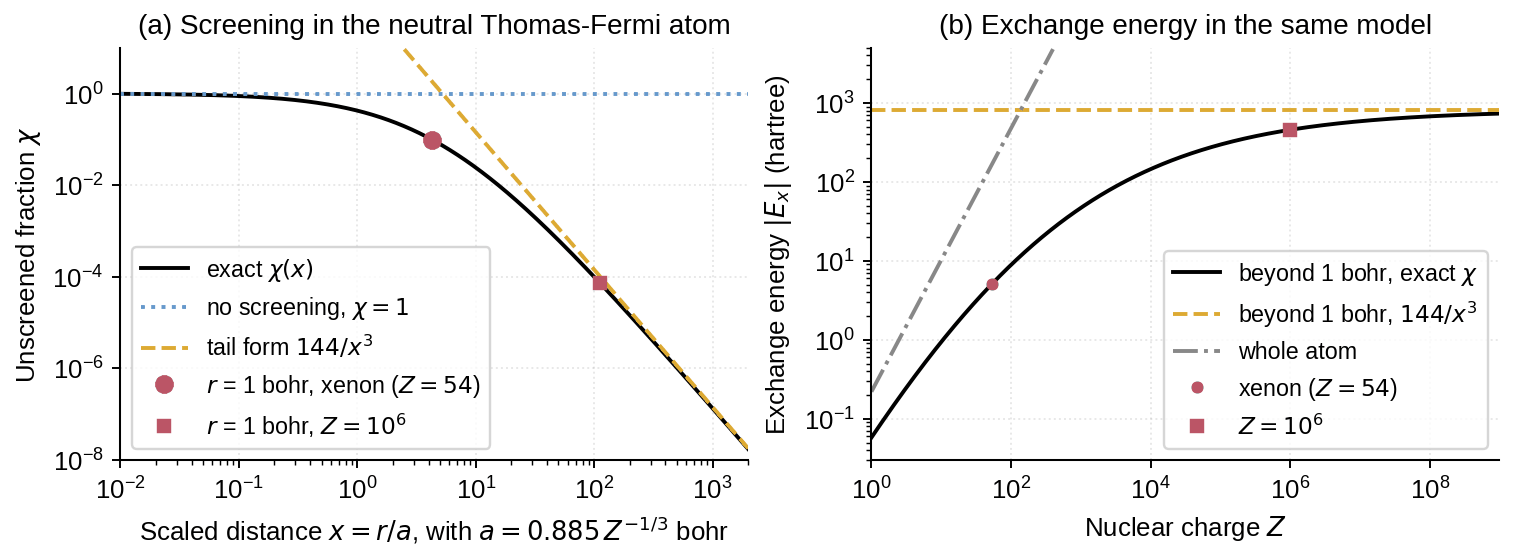

# Does a heavy atom's outer exchange energy ignore its nucleus?

**The claim:** "In heavy atoms, the exchange energy beyond a fixed radius no longer depends on the nuclear charge $Z$."

In the neutral, non-relativistic Thomas-Fermi atom with local exchange, this is true as a limit. Far out, the unscreened fraction of the nuclear potential is $\chi=144/x^3$. Since $x^3\propto Zr^3$, the product $Z\chi$ at a given radius $r$ is free of $Z$.

## Where xenon sits

In (a), find the round marker, 1 bohr from xenon's nucleus. It lies to the left of the point where the dashed and dotted lines cross. There the tail form would leave more than the whole nuclear charge unscreened.

The vertical gap from marker to dashed line is about 1.3 decades. Local exchange per unit radius goes as $\chi^2$, so this error in potential doubles to about 2.6 decades in energy. Now measure xenon's gap to the dashed line in (b). It is somewhat smaller, because the energy also collects contributions from farther out, where $\chi$ approaches its tail form.

So xenon is far from the limit, and even the square at $Z=10^6$, no real element, has only a little over half of the limiting energy. Real atoms never follow this tail: their density decays exponentially.